Image-dipole attraction of a nonpolar molecule to an ideal metal

A neutral molecule with no mean dipole moment is attracted to a perfectly conducting plane, because its image energy is quadratic in the dipole moment and the mean of the square does not vanish. We first find the electrostatic energy of a fixed arrangement of charges in front of the plane, then expand it for large distance, and finally average it over the ground state of the molecule.

1. Premises and conventions

SI units are used, with ε₀ the vacuum permittivity, e the elementary charge and mₑ the electron mass. A point of space is R = (X, Y, Z). The energy is counted from its value at infinite separation, and a force is positive when it points away from the metal. The premises are the following.

(P1) The metal is a perfect conductor that fills the half-space Z ≤ 0 and is held at zero potential. The half-space Z > 0 is vacuum.

(P2) All interactions are electrostatic and instantaneous. The conductor has no degrees of freedom of its own: for each arrangement of the molecular charges it carries the surface charge that keeps it at zero potential.

(P3) The molecule consists of point charges qᵢ, namely N nonrelativistic electrons and a set of clamped nuclei. It is neutral, Σᵢ qᵢ = 0. Its centre lies at (0, 0, z) with z > 0, and charge i is displaced from the centre by rᵢ = (xᵢ, yᵢ, ζᵢ), so that its position is Rᵢ = (xᵢ, yᵢ, z + ζᵢ).

(P4) All the charges are confined to a sphere of radius a < z about the centre. The molecule therefore neither overlaps the metal nor exchanges electrons with it. We seek the leading term of the energy for z ≫ a.

(P5) The Hamiltonian H₀ of the isolated molecule has a nondegenerate ground state |0⟩, separated by a gap from the excited states |n⟩. The excitation energies are ħωₙ, the smallest being ħω₁. The molecule is nonpolar: ⟨0|d|0⟩ = 0, where

d = Σᵢ qᵢ rᵢ     (1)

is the dipole moment, with components d_x, d_y and d_z.

A shift of the centre changes d by a constant vector times Σᵢ qᵢ. By neutrality, d is thus independent of the choice of centre.

2. Energy of fixed charges in front of the conductor

Let M denote reflection in the surface, M(X, Y, Z) = (X, Y, −Z). In the vacuum the potential must obey Poisson's equation with the charges qᵢ as sources, vanish on Z = 0 and vanish at infinity. Consider

φ(R) = (1/(4πε₀)) Σⱼ qⱼ [1/|R − Rⱼ| − 1/|R − MRⱼ|].     (2)

The first term in the bracket has the required sources. The second is singular at the points MRⱼ, which lie inside the conductor, and so satisfies Laplace's equation throughout the vacuum. A point on the surface is equidistant from Rⱼ and MRⱼ, so the two terms cancel there, and both vanish at infinity. By the uniqueness theorem for the Dirichlet problem, (2) is the potential in Z > 0. The part of it produced by the induced surface charge is

φ_ind(R) = −(1/(4πε₀)) Σⱼ qⱼ/|R − MRⱼ|,     (3)

which is the potential of image charges −qⱼ at the mirror points.

To find the energy, hold the positions fixed and raise all the charges together from zero, giving them the values gqᵢ with g running from 0 to 1. The work done against the direct Coulomb forces between the charges does not depend on z and belongs to H₀. The charge that flows onto the conductor arrives at zero potential and costs no work. What remains is the work against the induced potential. Since (3) is linear in the charges, that potential is gφ_ind at stage g, and adding qᵢ dg at each site costs g dg Σᵢ qᵢ φ_ind(Rᵢ). The integral of g from 0 to 1 is 1/2, so the interaction energy is

W = (1/2) Σᵢ qᵢ φ_ind(Rᵢ) = −(1/(8πε₀)) Σᵢ Σⱼ qᵢqⱼ/|Rᵢ − MRⱼ|.     (4)

The double sum includes the terms i = j, in which a charge interacts with its own image. Every denominator is at least 2(z − a), so all the terms are finite.

3. Expansion for large distance

The vector from image j to charge i is

Rᵢ − MRⱼ = (0, 0, 2z) + s,   s = (xᵢ − xⱼ, yᵢ − yⱼ, ζᵢ + ζⱼ).     (5)

The parallel displacements enter s as differences. The normal displacements enter as a sum, because the reflection reverses ζⱼ. By (P4), |s| ≤ 2a < 2z, and the generating function of the Legendre polynomials Pₖ gives the convergent series

1/|Rᵢ − MRⱼ| = Σₖ (−1)ᵏ |s|ᵏ Pₖ(cos γ)/(2z)ᵏ⁺¹,     (6)

where k = 0, 1, 2, … and γ is the angle between s and the Z axis. With P₀ = 1, P₁ = cos γ and P₂ = (3cos²γ − 1)/2, the first three terms are

1/|Rᵢ − MRⱼ| = 1/(2z) − s_z/(4z²) + (2s_z² − s_x² − s_y²)/(16z³) + O(z⁻⁴).     (7)

Now insert (7) into (4). Any term that does not contain the coordinates of charge j is multiplied by Σⱼ qⱼ = 0, and any term that does not contain those of charge i is multiplied by Σᵢ qᵢ = 0. This removes the term 1/(2z). It also removes the term in s_z = ζᵢ + ζⱼ, each part of which refers to a single charge. In the third term we have

2s_z² − s_x² − s_y² = (2ζᵢ² − xᵢ² − yᵢ²) + (2ζⱼ² − xⱼ² − yⱼ²) + 2(xᵢxⱼ + yᵢyⱼ + 2ζᵢζⱼ).

The first two brackets drop out for the same reason. In the last bracket each double sum factorises; for example, Σᵢ Σⱼ qᵢqⱼ xᵢxⱼ = d_x² by (1). Hence

Σᵢ Σⱼ qᵢqⱼ/|Rᵢ − MRⱼ| = (d_x² + d_y² + 2d_z²)/(8z³) + O(z⁻⁴),

and W = W₃ + O(z⁻⁴), with

W₃ = −(d_x² + d_y² + 2d_z²)/(64πε₀z³).     (8)

This energy is negative for every nonzero d. A dipole along the normal has twice the energy of a parallel dipole of the same magnitude.

Equation (8) can be read in terms of an image dipole. The image charges −qⱼ have displacements Mrⱼ from the point (0, 0, −z), so their dipole moment is d′ = −Md = (−d_x, −d_y, d_z). Two independent dipoles d and d′ separated by 2z along the Z axis would have the energy

U = (d·d′ − 3d_z d′_z)/(4πε₀(2z)³) = −(d_x² + d_y² + 2d_z²)/(32πε₀z³).     (9)

The double weight of d_z thus arises because the field of a dipole on its axis is twice as strong as the field at the same distance in its equatorial plane. Comparison with (8) gives W₃ = U/2. The factor 1/2 is that of the charging integral in (4): the image is induced by the molecule and grows in proportion to it.

4. The same coefficient from the force

The coefficient in (8) can be confirmed without the charging argument, by computing the force on a point dipole d at (0, 0, z) from the Maxwell stress. Let b = (X, Y, −z) be the vector from the dipole to a point of the surface, and put ρ² = X² + Y². The dipole alone produces there the field [3(d·b)b − |b|²d]/(4πε₀|b|⁵). According to (2), the image cancels the tangential components of this field and doubles the normal one. The total field at the surface is therefore normal, with the value

E_Z = [d_z(2z² − ρ²) − 3z(d_x X + d_y Y)]/(2πε₀(ρ² + z²)^(5/2)).     (10)

Enclose the dipole by the plane and a large hemisphere. The field falls at least as the inverse cube of the distance, so the stress on the hemisphere contributes nothing in the limit of infinite radius. The plane gives the force

F = −(ε₀/2) ∫ E_Z² dX dY.

On averaging E_Z² over the azimuth, the terms odd in X or Y vanish and (d_x X + d_y Y)² becomes (d_x² + d_y²)ρ²/2. With the variable v = ρ² + z², the area of a ring is π dv, and

F = −(1/(8πε₀)) ∫ [d_z²(3z² − v)² + (9/2)z²(d_x² + d_y²)(v − z²)] v⁻⁵ dv,

where v runs from z² to ∞. The two integrals needed are

∫ (3z² − v)² v⁻⁵ dv = (9/4 − 2 + 1/2)/z⁴ = 3/(4z⁴),

∫ (v − z²) v⁻⁵ dv = (1/3 − 1/4)/z⁶ = 1/(12z⁶).

They give

F = −3(d_x² + d_y² + 2d_z²)/(64πε₀z⁴).     (11)

This equals −∂W₃/∂z at fixed d. The potential energy whose negative gradient is the force is therefore W₃ = U/2.

5. Average over the ground state

By (P2), the energy (4) is a function of the instantaneous positions of the charges. It enters the Schrödinger equation as a potential energy, and the Hamiltonian of the molecule near the metal is H₀ + W. The molecule–surface potential V(z) is defined as the shift of the ground-state energy caused by W. Since the ground state is nondegenerate, Rayleigh–Schrödinger perturbation theory gives

V(z) = ⟨0|W|0⟩ − Σₙ |⟨n|W|0⟩|²/(ħωₙ) + …,     (12)

where Σₙ, here and below, runs over the excited states. Replacing every ωₙ by ω₁ and using the completeness of the states shows that the second term is at most ⟨0|W²|0⟩/(ħω₁) in magnitude. As W is of order z⁻³, this term is of order z⁻⁶, and each further order of perturbation theory brings another factor W. The leading term of V is consequently the ground-state mean of (8). Writing ⟨…⟩ for ⟨0|…|0⟩,

V(z) = −(⟨d_x²⟩ + ⟨d_y²⟩ + 2⟨d_z²⟩)/(64πε₀z³) + O(z⁻⁴).     (13)

Because ⟨d⟩ = 0, the three mean squares are the variances of the dipole components. Had the charges been averaged first and the image formed afterwards, (8) would have contained the squares of the mean components, and the z⁻³ term would have vanished. The attraction (13) results from the correlation between the fluctuating dipole and its image, which by (P2) follows each configuration of the molecule.

6. Isotropic fluctuations

The second moments form the real symmetric tensor T_αβ = ⟨d_α d_β⟩, whose trace is ⟨d²⟩. The fluctuations are called isotropic when

T_αβ = (⟨d²⟩/3) δ_αβ.     (14)

Tetrahedral symmetry is sufficient for (14). A rotation that maps the nuclear framework onto itself commutes with H₀. It multiplies the nondegenerate ground state by a phase factor and leaves the probability density unchanged, so that ⟨d⟩ and T are invariant under it. Choose molecular axes 1, 2, 3 along the three twofold axes of the tetrahedron. The twofold rotation about axis 3 turns (d₁, d₂, d₃) into (−d₁, −d₂, d₃). Invariance then requires ⟨d₁⟩ = ⟨d₂⟩ = 0 and T₁₃ = T₂₃ = 0. The twofold rotation about axis 1 adds ⟨d₃⟩ = 0 and T₁₂ = 0. A threefold rotation permutes the three axes cyclically, so T₁₁ = T₂₂ = T₃₃, and each is one third of the trace. A multiple of the unit tensor has the same components in every frame. A tetrahedral molecule that has a nondegenerate ground state is therefore nonpolar and obeys (14) in any orientation relative to the surface.

With (14), the bracket in (13) is (1 + 1 + 2)⟨d²⟩/3 = 4⟨d²⟩/3. The leading term of the potential becomes

V(z) = −⟨d²⟩/(48πε₀z³) = −C₃/z³,   C₃ = ⟨d²⟩/(48πε₀).     (15)

This is the image-dipole attraction. It holds under (P1)–(P5) and (14), as the leading term for z ≫ a. The normal component of the dipole supplies one half of it and each parallel component one quarter. The corresponding force is

F = −dV/dz = −(3/z⁴)C₃ = (3/z)V(z),     (16)

directed towards the metal.

For a molecule that does not obey (14), let ν be the unit normal of the surface. The bracket in (13) is then ⟨d²⟩ + ν·Tν, which depends on the orientation. A uniform average over orientations replaces ν_α ν_β by δ_αβ/3 and the bracket by 4⟨d²⟩/3. Equation (15) therefore also gives the uniform orientational average of the leading term for an anisotropic nonpolar molecule.

7. The coefficient in terms of the polarizability

Define the transition dipoles dₙ = ⟨n|d|0⟩. Insert a complete set of states between the two factors of d in ⟨d²⟩. The ground-state term vanishes by (P5), which leaves

⟨d²⟩ = Σₙ |dₙ|².     (17)

The same matrix elements determine the response of the isolated molecule to a uniform field. Let a field E exp(ut), with u > 0, be applied along x from t = −∞, so that the perturbation is −d_x E exp(ut). To first order in E, and with the phase of the ground state factored out, the amplitude cₙ of state n obeys

iħ dcₙ/dt = ħωₙcₙ − ⟨n|d_x|0⟩ E exp(ut).

The solution that vanishes in the remote past is cₙ = ⟨n|d_x|0⟩ E exp(ut)/[ħ(ωₙ − iu)]. The induced moment along x is 2 Re Σₙ cₙ⟨0|d_x|n⟩, and the real part of 1/(ωₙ − iu) is ωₙ/(ωₙ² + u²). Dividing by the field and averaging over the three field directions gives the mean polarizability at the imaginary frequency iu,

α(iu) = (2/(3ħ)) Σₙ ωₙ|dₙ|²/(ωₙ² + u²).     (18)

The integral of ωₙ/(ωₙ² + u²) over u from 0 to ∞ is π/2, whatever the value of ωₙ. The terms of (18) are nonnegative and may be integrated one by one. By (17) the integral of α(iu) is π⟨d²⟩/(3ħ), and (15) takes the form

C₃ = (ħ/(16π²ε₀)) ∫₀^∞ α(iu) du.     (19)

The static polarizability is the limit of (18) for u → 0,

α₀ = (2/3) Σₙ |dₙ|²/(ħωₙ).     (20)

Define the polarizability volume α_v = α₀/(4πε₀) and the energy Δ = 2⟨d²⟩/(3α₀). By (17) and (20), Δ is the mean of the excitation energies ħωₙ taken with the weights |dₙ|²/(ħωₙ). In these terms

⟨d²⟩ = (3/2)α₀Δ,   C₃ = α₀Δ/(32πε₀) = α_v Δ/8.     (21)

The energy Δ is bounded on both sides. Being a weighted mean, it is not less than ħω₁. For the upper bound we use the Thomas–Reiche–Kuhn sum rule, which holds for N nonrelativistic electrons whose potential energy is a function of their positions:

Σₙ ħωₙ|dₙ|² = (3/2)Nħ²e²/mₑ.     (22)

The Cauchy–Schwarz inequality states that the square of the sum (17) does not exceed the product of the sums in (20) and (22). That is, ⟨d²⟩² ≤ (3α₀/2)(3/2)Nħ²e²/mₑ. Dividing by (3α₀/2)² and taking the square root, we obtain

ħω₁ ≤ Δ ≤ Δ_max,   Δ_max = ħe √(N/(mₑα₀)).     (23)

The sum rule also shows that the dₙ cannot all vanish. Hence C₃ is strictly positive, and every molecule that satisfies the premises is attracted at large distance.

8. An oscillator model to all orders in the dipole coupling

The size of the higher orders in (12) can be found for a model in which the dipole is a three-dimensional harmonic oscillator. A charge q of mass μ is bound with frequency ω₀ to a fixed charge −q. Its displacement is r = (x, y, ζ), so that d = qr, and its coupling to the conductor is defined to be the dipole term (8).

A static field E displaces the charge by qE/(μω₀²), so α₀ = q²/(μω₀²). In the ground state each coordinate has the variance ħ/(2μω₀). Therefore ⟨d²⟩ = 3q²ħ/(2μω₀) = (3/2)α₀ħω₀, and comparison with (21) gives Δ = ħω₀.

Adding (8) to the binding energy μω₀²r²/2 gives the total potential energy

(μω₀²/2) [(1 − λ)(x² + y²) + (1 − 2λ)ζ²],   λ = α₀/(32πε₀z³) = α_v/(8z³).     (24)

For λ < 1/2 this describes three stable, independent oscillators. The two parallel ones have the frequency ω₀√(1 − λ), and the normal one has the frequency ω₀√(1 − 2λ). The shift of the ground-state energy is the change in their zero-point energies,

V_osc = (ħω₀/2) [2√(1 − λ) + √(1 − 2λ) − 3].     (25)

Using √(1 − λ) = 1 − λ/2 − λ²/8 + O(λ³), and the same series with 2λ in place of λ, we find

V_osc = −ħω₀λ [1 + 3λ/8 + O(λ²)].     (26)

The leading term is −α_v ħω₀/(8z³), in agreement with (15) and (21). In this model the attraction is the lowering of the zero-point energy as the image softens the three modes. The next order of perturbation theory strengthens it by the fraction 3λ/8.

9. Numerical illustration: a model of CH₄ above Pt(111)

Represent the Pt(111) surface by the perfect conductor of (P1), with z counted from its reflecting plane. No material constant of platinum then enters. Represent CH₄ by a tetrahedral model molecule that satisfies (P3)–(P5) and has N = 10 electrons, six from the carbon atom and one from each hydrogen atom. Give it an assumed polarizability volume α_v = 2.5 Å³ and an assumed mean excitation energy Δ = 15 eV. All the values below belong to this model.

For these N and α_v, the upper bound in (23) is Δ_max = 20.9 eV, so the assumed Δ is compatible with the sum rule. Equation (21) gives

⟨d²⟩ = 3.91 e² Å²,

which corresponds to a root-mean-square dipole moment of 9.49 debye about a mean of zero. From (15),

C₃ = 4.69 eV Å³.

By (21) and (23), no molecule that satisfies the premises and has the same N and α_v can have an orientation-averaged coefficient C₃ above α_v Δ_max/8 = 6.55 eV Å³.

Place the centre at z = 4 Å, a height taken to exceed the radius a. The image-dipole energy (15) is

V = −73.2 meV.

The normal fluctuation contributes −36.6 meV to it, and each parallel fluctuation contributes −18.3 meV. The force (16) is −54.9 meV/Å, directed towards the metal.

If the dipole is further modelled as the oscillator of section 8 with ħω₀ = Δ, the coupling parameter at this height is λ = 0.00488. Equation (25) then gives V_osc = −73.4 meV. The higher orders in the dipole coupling thus add 0.18 percent to the magnitude of the first-order result.

Finally, at a temperature Θ = 300 K the thermal energy is k_BΘ = 25.9 meV, with k_B the Boltzmann constant. The magnitude of (15) equals this energy at the height (C₃/(k_BΘ))^(1/3) = 5.66 Å. At z = 4 Å the image-dipole attraction of the model molecule is 2.83 times the thermal energy.

How far from the metal does the attraction outweigh the thermal energy? The figure shows the image-dipole energy (15) against the height z for α_v = 2.5 Å³ and Δ = 15 eV, together with the half supplied by the normal fluctuation and the quarter supplied by each parallel one. The total lies below −k_BΘ, drawn for Θ = 300 K, only out to z = 5.66 Å, and beyond that height it quickly becomes small in comparison as it approaches zero with z⁻³.

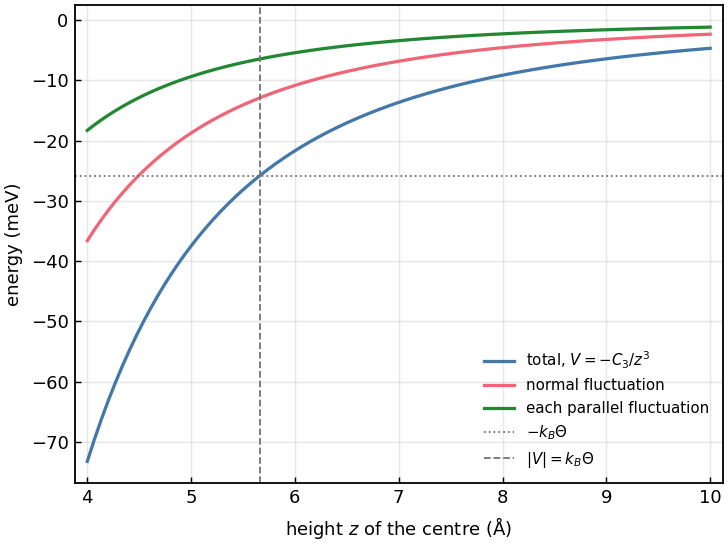

